# How far can you leave out velocity saturation?

**Problem.** In a silicon transistor with 1.80 V on the gate, find the point $x_m$ where the surface potential is midway between its source and drain values. The tolerance is 1% of the channel length $L$. Which formula is good enough, and up to what drain voltage? What changes if $L$ is halved?

Let $\varphi$ be the surface-potential difference between the channel ends. The voltage $H_0$ measures the mobile charge at the midway potential. Velocity saturation lowers it to $H=H_0/(1+\theta\varphi/L)$, where $\theta=0.30$ µm/V is the low-field mobility divided by the saturation velocity.

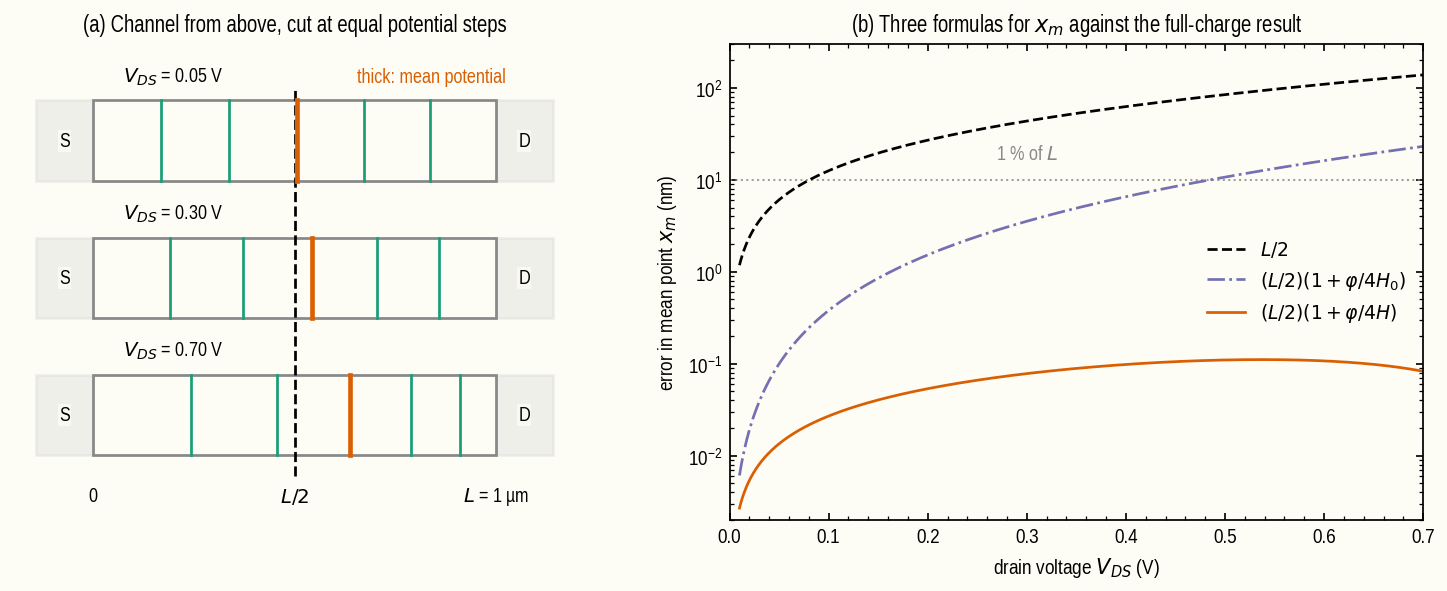

**Channel of 1 µm.** In (a), the thick line leaves the centre as the drain voltage rises. The limit for $L/2$ is where the dashed curve in (b) crosses the dotted line. Including $H_0$ extends that range about sixfold, to just under 0.5 V. Beyond this, use $H$: the solid curve stays far below the tolerance up to 0.7 V.

**Channel of 0.5 µm.** Subtract the $H_0$ formula from the $H$ formula:

$$\Delta x_m=\frac{L\varphi}{8}\left(\frac1H-\frac1{H_0}\right)=\frac{\theta\varphi^2}{8H_0}.$$

The length cancels. To check this at 0.30 V, take $\varphi=0.289$ V and $H_0=0.90$ V:

$$\Delta x_m=\frac{0.30\times0.289^2}{8\times0.90}=0.0035\ \text{µm}=3.5\ \text{nm},$$

which lies on the dash-dotted curve. That curve therefore also serves the shorter channel, but 1% of $L$ is now 5 nm. Read at that height, it gives a limit of about 0.35 V.

**Answer.** Velocity saturation can be left out up to just under 0.5 V for 1 µm, and up to about 0.35 V for 0.5 µm.

These ranges compare formulas within one long-channel model. In a real device at 0.7 V, the choice of mobility and velocity laws alone can move $x_m$ by a few percent of $L$.